# Island diffusion: three size exponents, and a magic island that obeys none of them

## Conventions

- Island diffusivity: $D=\lim_{t\to\infty}\langle|\Delta\mathbf X|^2\rangle/4t$, with $\mathbf X$ the centroid.
- Triangular lattice of an fcc(111) surface: spacing $a$, area per site $\Omega=\sqrt3a^2/2$.
- Island of $N$ atoms: equivalent radius $R=\sqrt{N\Omega/\pi}$.

Continuum result, derived below:

| Transport path | $D\propto$ | $D$ after doubling $R$ |
|---|---|---|
| edge diffusion | $R^{-3}$ | 1/8 |
| terrace exchange, diffusion-limited | $R^{-2}$ | 1/4 |
| terrace exchange, attachment-limited | $R^{-1}$ | 1/2 |

## Model and task

A model of Pt islands on Pt(111) at 500 K. All energies, rates and lengths are assumed, so the results are the model's.

- Each nearest-neighbour pair in the island binds with $J=$ 0.3 eV (assumed). Define $x=e^{-J/k_BT}$; here $x=$ 9.47 × 10⁻⁴.
- Spacing $a=$ 0.28 nm (assumed).
- Islands are closed hexagons with $m$ rings around a central atom, $N=1+3m(m+1)$: $N=7$ for $m=1$, $N=19$ for $m=2$. These are the magic sizes.
- Atoms move along the island edge and do not leave for the terrace.
- One transfer: the end atom of a close-packed row runs along the edge to the other end of the same row. While running it holds two bonds.
- A transfer during which $t$ bonds are missing, compared with the closed hexagon, has the equilibrium flux $\nu x^t$ in each direction, relative to weight 1 for the closed hexagon. The rate $\nu=$ 10⁶ s⁻¹ (assumed) is the same for all transfers and includes the passage round corners.
- Rows transfer in order, from the top row down or from the bottom row up.

Task: the 7-atom island has $D_7=$ 73.4 nm²/s in this model. Find $D_{19}$.

## Attempt (WRONG)

1. Transport runs along the edge, so $D\propto R^{-3}$.
2. $R\propto\sqrt N$, so $R_{19}/R_7=\sqrt{19/7}$.
3. Hence $D_{19}R_{19}^3=D_7R_7^3$.
4. $D_{19}=D_7\,(7/19)^{3/2}=$ 16.4 nm²/s. **Wrong answer.**

## Symptom

The answer exceeds a ceiling set by bond counting.

- In the closed 19-atom hexagon a corner atom has three bonds and a mid-side atom has four. Moving a corner atom onto a straight edge costs $3-2=1$ bond.
- After that, every atom except the moved one still has at least three bonds. Taking a second atom costs another bond, so two bonds are missing while it runs.
- The hexagon cannot advance one lattice spacing without this second transfer. Its flux per path is $\nu x^2$.
- There are six neighbouring positions and two paths to each (top row first, bottom row first). The hop rate to one neighbour is at most $2\nu x^2$, so

$$D_{19}\le\tfrac14\cdot6\cdot2\nu x^2a^2=3a^2\nu x^2 .$$

The ceiling is 0.211 nm²/s. The attempt lies above it by a factor of 77.9.

## Faulty line

Line 1. Edge transport alone does not give $D\propto R^{-3}$; line 3 then carries the prefactor of $R^{-3}$ unchanged from one island to the other. That prefactor contains the density of mobile edge atoms on a round edge with kinks all along it. A closed hexagon has straight sides and no kinks, and its supply of mobile atoms depends on how each shell opens.

## Mended derivation, part 1: where the exponents hold

Premises:

- The island is round. Its edge properties do not depend on direction or on $R$.
- $R\gg\gamma\Omega/k_BT$, with $\gamma$ the edge free energy per length, so the equilibrium adatom density $n_{eq}$ is taken as independent of $R$.
- $N$ is large enough for its fluctuations to be dropped.
- Terrace adatoms are dilute, their diffusion is quasi-static, and exchange takes place with the outer terrace. There is no deposition.

**Probe force.** Give each island atom the potential energy $-fx_i$, where $x_i$ is its coordinate along the force. The sum is $-NfX$, so the total force on the centroid is $Nf$. If the island drifts at velocity $V$, the Einstein relation gives

$$D=\frac{k_BT\,V}{Nf}=\frac{k_BT\,\Omega V}{\pi R^2f}.$$

The edge chemical potential shifts by $\mu(\theta)=-fR\cos\theta$. A normal edge velocity $v_n=V\cos\theta$ is a rigid translation, which leaves the curvature unchanged.

**Edge diffusion.** With $n_e$ mobile edge atoms per length and edge diffusivity $D_e$, the edge current is

$$j=-\frac{n_eD_e}{k_BT}\frac1R\frac{\partial\mu}{\partial\theta}=-\frac{n_eD_ef}{k_BT}\sin\theta .$$

Conservation gives $v_n=-(\Omega/R)\,\partial j/\partial\theta=\Omega n_eD_ef\cos\theta/(Rk_BT)$. Therefore

$$D_{edge}=\frac{\Omega^2n_eD_e}{\pi R^3}.$$

**Terrace exchange.** Let $D_t$ be the adatom diffusivity and $\kappa$ the attachment coefficient (a velocity). The density $c$ obeys $\nabla^2c=0$ outside the island, with $c\to n_{eq}$ far away. To first order in $f$, the edge condition is

$$D_t\left.\frac{\partial c}{\partial r}\right|_R=\kappa\left[c(R)-n_{eq}\left(1-\frac{fR\cos\theta}{k_BT}\right)\right].$$

Insert $c=n_{eq}+A\cos\theta/r$:

$$A=-\frac{\kappa n_{eq}fR^3}{k_BT\,(D_t+\kappa R)} .$$

The edge advances at $v_n=\Omega D_t\,\partial c/\partial r|_R=-\Omega D_tA\cos\theta/R^2$. Therefore

$$D_{terr}=\frac{\Omega^2n_{eq}}{\pi R}\,\frac{D_t\kappa}{D_t+\kappa R}.$$

Two limits:

- $\kappa R\gg D_t$, diffusion-limited: $D_{terr}\to\Omega^2n_{eq}D_t/(\pi R^2)$.
- $\kappa R\ll D_t$, attachment-limited: $D_{terr}\to\Omega^2n_{eq}\kappa/(\pi R)$.

In terms of atom number, the three laws are $N^{-3/2}$, $N^{-1}$ and $N^{-1/2}$.

## Mended derivation, part 2: closed hexagons

**States.** A hexagon with $m$ rings has $2m+1$ rows. Once every row has transferred one atom, the hexagon has moved by $a$. In between, the rows already treated are displaced by $a$ against the rest.

Neighbouring rows differ in length by one atom. Before the displacement, each atom of the shorter row touches two atoms of the longer one. Afterwards one end atom touches a single atom. Bonds change across this one cut alone, so each of the $2m$ intermediate states lacks one bond and has weight $x$.

**Running atoms.** If the departing atom had $b$ bonds, then $t=b-2$ for the first transfer and $t=1+b-2$ for each later one.

| $N$ | $b$, transfer by transfer | $t$ |
|---|---|---|
| 7 | 3, 2, 2 | 1, 1, 1 |
| 19 | 3, 3, 2, 3, 2 | 1, 2, 1, 2, 1 |

**One path.** Let $\varphi_i$ be the population of state $i$ divided by its equilibrium weight. The steady current through transfer $i$ is $\nu x^{t_i}(\varphi_i-\varphi_{i+1})$, the same for all $i$. Adding the differences gives the conductance $g$ of the path:

$$\frac1g=\sum_i\frac1{\nu x^{t_i}},\qquad g_7=\frac{\nu x}{3},\qquad g_{19}=\frac{\nu x^2}{2+3x}.$$

**From path to diffusivity.** Each lattice position of the hexagon owns three of the six links to its neighbours. Each link has two paths, and each path has $2m$ intermediate states. The total weight per position is

$$Z=1+3\cdot2\cdot2m\,x=1+12mx .$$

A uniform gradient of $\varphi$ over the closed hexagons balances all currents by symmetry. With link conductance $2g$,

$$D=\frac14\cdot\frac{6\cdot2g\,a^2}{Z}=\frac{3ga^2}{Z}.$$

Hence

$$D_7=\frac{a^2\nu x}{1+12x},\qquad D_{19}=\frac{3a^2\nu x^2}{(1+24x)(2+3x)} .$$

**Ratio.**

$$\frac{D_{19}}{D_7}=\frac{3x(1+12x)}{(1+24x)(2+3x)}\;\to\;\frac{3x}{2}\quad(x\to0).$$

The ratio carries a Boltzmann factor. A fixed power of $R_{19}/R_7$ does not depend on temperature and cannot supply it.

Origin of the factor: in the 7-atom island, removing one corner atom leaves its ring neighbours with two bonds, so the next atom runs at no extra cost. In the 19-atom island the next atom still has three bonds.

The plot below shows $D_7$ and both versions of $D_{19}$ against temperature, with $J=$ 0.3 eV, $a=$ 0.28 nm and $\nu=$ 10⁶ s⁻¹ held fixed. On the logarithmic scale the attempt runs parallel to $D_7$, whereas the mended $D_{19}$ lies far lower and rises more steeply, so the gap between the two versions narrows on heating.

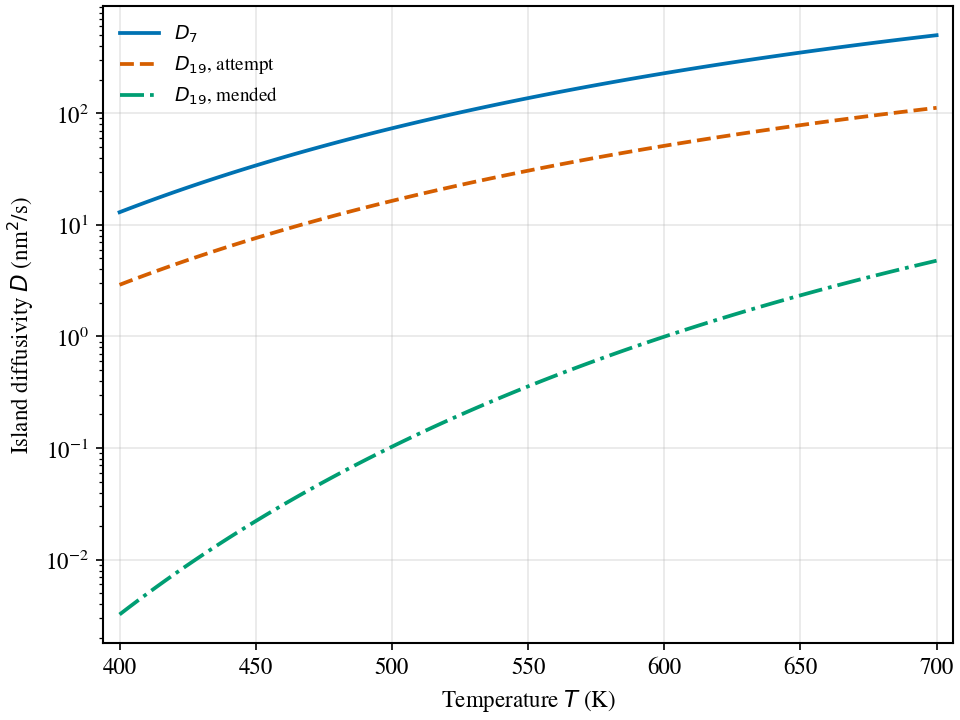

## Size of the error at 500 K

| Quantity | Value |
|---|---|
| $D_7$ | 73.4 nm²/s |
| $D_{19}$, attempt | 16.4 nm²/s |
| $D_{19}$, mended | 0.103 nm²/s |
| attempt / mended | 159 |

- The mended value lies below the ceiling; the attempt does not.
- A power law forced through the two mended values has $D\propto R^{-p}$ with $p=$ 13.2. This $p$ depends on $J/k_BT$ and identifies none of the three transport paths.
- At 600 K, with the same assumed $J$, the attempt is too large by a factor of 51.3. The error shrinks on heating because $x$ grows.

**Rule.** Before scaling with $R^{-3}$, $R^{-2}$ or $R^{-1}$, check that both islands meet the premises of part 1. For closed hexagons, count the bonds missing during each transfer and add the resistances $1/(\nu x^t)$.